**Split-off band and the three hole masses of silicon under [110] stress**

Let k be small and let e_ij be the tensor strain. Electron energies near the top of the valence band, measured from the unstrained edge, are

(1) E = A k² + a_v tr e ± √(E_k + E_ek + E_e)

E_k = B²k⁴ + C²(k_x²k_y² + k_y²k_z² + k_z²k_x²)
E_ek = Bb[3 Σ k_i²e_ii − k² tr e] + 2Dd Σ_(i<j) k_i k_j e_ij
E_e = (b²/2)[(e_xx − e_yy)² + (e_yy − e_zz)² + (e_zz − e_xx)²] + d² Σ_(i<j) e_ij²

with D² = C² + 3B². For kinetic terms small against √E_e,

(2) E = A k² + a_v tr e ± [√E_e + E_ek/(2√E_e)].

**Comment 1, on "±√": the assumption.** Equation (1) treats the four J = 3/2 states as isolated from the two J = 1/2 states, which lie lower by the spin-orbit splitting Δ. To see where this enters, start from the orbitals X, Y, Z with spin. Apart from the isotropic terms A k² + a_v tr e, their Hamiltonian is M + (Δ/3) L·σ, where M is real, symmetric and traceless:

M_ii = 3B(k_i² − k²/3) + 3b(e_ii − tr e/3)
M_ij = √3 (D k_i k_j + d e_ij), i ≠ j.

This also fixes the sign of D, which D² leaves open. The spin-orbit term is taken as independent of k and strain.

**Comment 2, on the radicand.** Define R² = tr M²/6. Multiplying out gives R² = E_k + E_ek + E_e, the radicand of (1). The cross term is the mixed part of tr M²/6.

**Comment 3, on the missing states.** Rotate orbitals and spin together to the principal axes of M, with eigenvalues m₁, m₂, m₃. L·σ keeps its form, and the six states split into two blocks related by time reversal. With λ = Δ/3, the block X↑, Y↑, Z↓ is

| m₁   −iλ   λ |
| iλ   m₂   −iλ |
| λ   iλ   m₃ |

Its characteristic equation is

E³ − 3(R² + λ²)E + 2λ³ − det M = 0.

Setting E = λ + ε places the zero of ε at the unstrained J = 3/2 edge:

(3) Δ(ε² − R²) = 3R²ε − ε³ + det M.

Division by Δ and the limit Δ → ∞ at fixed M give ε = ±R, which is (1). The assumption is therefore R ≪ Δ. Equation (2) needs strain energies large against the kinetic terms, yet small against Δ.

**Comment 4, on the first correction.** Let η = +1 for the upper band and −1 for the lower. Put ε = ηR into the right side of (3), and write the left side to first order as 2ηRΔ(ε − ηR). Then

(4) ε = ηR + [R² + η det M/(2R)]/Δ.

The determinant is odd in M, so at k = 0 reversing the stress changes the size of the correction in a given band, unless det M = 0.

**Comment 5, on [110] stress.** Let τ be the uniaxial stress, positive in tension. Hooke's law gives e_xx = e_yy, e_xx − e_zz = τ/[2(C11 − C12)] and e_xy = τ/(4C44). Define

u = b(e_xx − e_zz), v = d e_xy, S = √E_e = √(u² + v²).

Along the axes 1 = [110], 2 = [−110], 3 = [001], the strain part of M is diagonal: u + √3v, u − √3v, −2u. Off-diagonal elements from k then enter R² and det M at order k⁴. To order k², the wave vector shifts the two strain parameters:

u → u + B(k₁² + k₂² − 2k₃²)/2
v → v + D(k₁² − k₂²)/2.

**Comment 6, on "triaxial ellipsoids".** Write E = constant + Σ α_i k_i², and let g_u and g_v be the derivatives of ε with respect to u and v at k = 0. Then

α₁ = A + (B g_u + D g_v)/2
α₂ = A + (B g_u − D g_v)/2
α₃ = A − B g_u

and the hole masses are m_i = −ħ²/(2α_i). With u = S cos θ and v = S sin θ, (4) reads ε = ηS + S²(1 − η cos 3θ)/Δ at k = 0, so

(5) g_u = η cos θ + (S/Δ)[2 cos θ (1 − η cos 3θ) − 3η sin θ sin 3θ]
g_v = η sin θ + (S/Δ)[2 sin θ (1 − η cos 3θ) + 3η cos θ sin 3θ].

The first terms reproduce (2), and their masses do not depend on the magnitude of the stress. The correction to each α_i is linear in that magnitude.

**Comment 7, on the size in silicon.** Compiled values are Δ = 0.044 eV at 300 K (Ioffe Institute NSM archive) and C11 = 165.64, C12 = 63.94, C44 = 79.51 GPa (Oses 2018). The remaining parameters are assumed: b = −2.2 eV, d = −5 eV, and A = −4.3, B = −0.7, D = −5 in units of ħ²/(2m₀), with m₀ the free-electron mass. The masses below therefore belong to this model.

A compression of 100 MPa gives S = 1.91 meV and S/Δ = 0.0434. For the upper band, the masses in units of m₀ are:

| Direction | Isolated quartet, (2) | With first correction, (5) | All six states, (3) |
|---|---|---|---|
| [110] | 0.152 | 0.143 | 0.144 |
| [−110] | 0.410 | 0.483 | 0.478 |
| [001] | 0.256 | 0.260 | 0.259 |

The last column uses the root ε of (3) and its derivatives at k = 0:

g_u = [2u(Δ + 3ε) − 6(u² − v²)]/N
g_v = [2v(Δ + 3ε) + 12uv]/N
N = 2Δε + 3ε² − 3S².

The first correction raises the [−110] mass by 17.9 percent and lowers the [110] mass by 6.03 percent. In α₂ it exceeds the full six-state change by 7.47 percent.

**Comment 8, on the sign of the stress.** Here cos 3θ = −0.972 in compression; reversing the stress reverses this sign. To first order in S/Δ, the upper edge shifts by 0.163 meV through the split-off states in compression, but by 0.00231 meV in tension of equal magnitude. The corrections to α₁, α₂, α₃, in units of ħ²/(2m₀), are:

compression: −0.421, 0.370, 0.0502
tension: −0.0290, 0.0476, −0.0186

In this model, the isolated quartet is the better starting point for the upper band in tension: all three corrections are smaller in magnitude.

**Comment 9, on extrapolation.** Continued linearly, the first correction makes α₂ vanish at a compression of 658 MPa, which would mean an infinite [−110] mass. At that stress, (3) gives a finite mass of 0.996 m₀. The divergence comes from truncating the expansion in S/Δ; here S/Δ = 0.285, and (3) replaces (5).

The isolated quartet (2), the first correction (5) and all six states (3) are compared in the figure through the inverse [−110] mass of the upper band, m₀/m₂, as the compression grows, with Δ = 0.044 eV and the other parameters of Comment 7 held fixed. The quartet gives a constant. The first correction follows the six-state curve at small compression, then continues straight through zero, while the six-state curve bends away and stays positive.

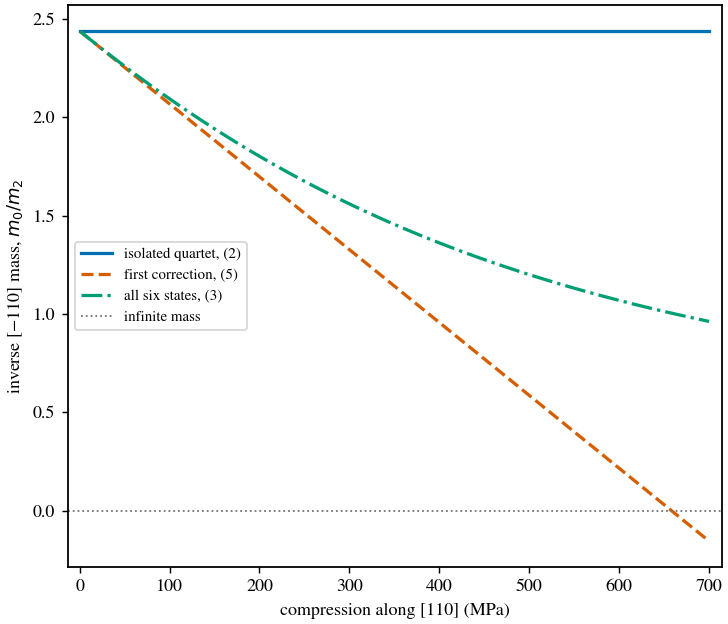

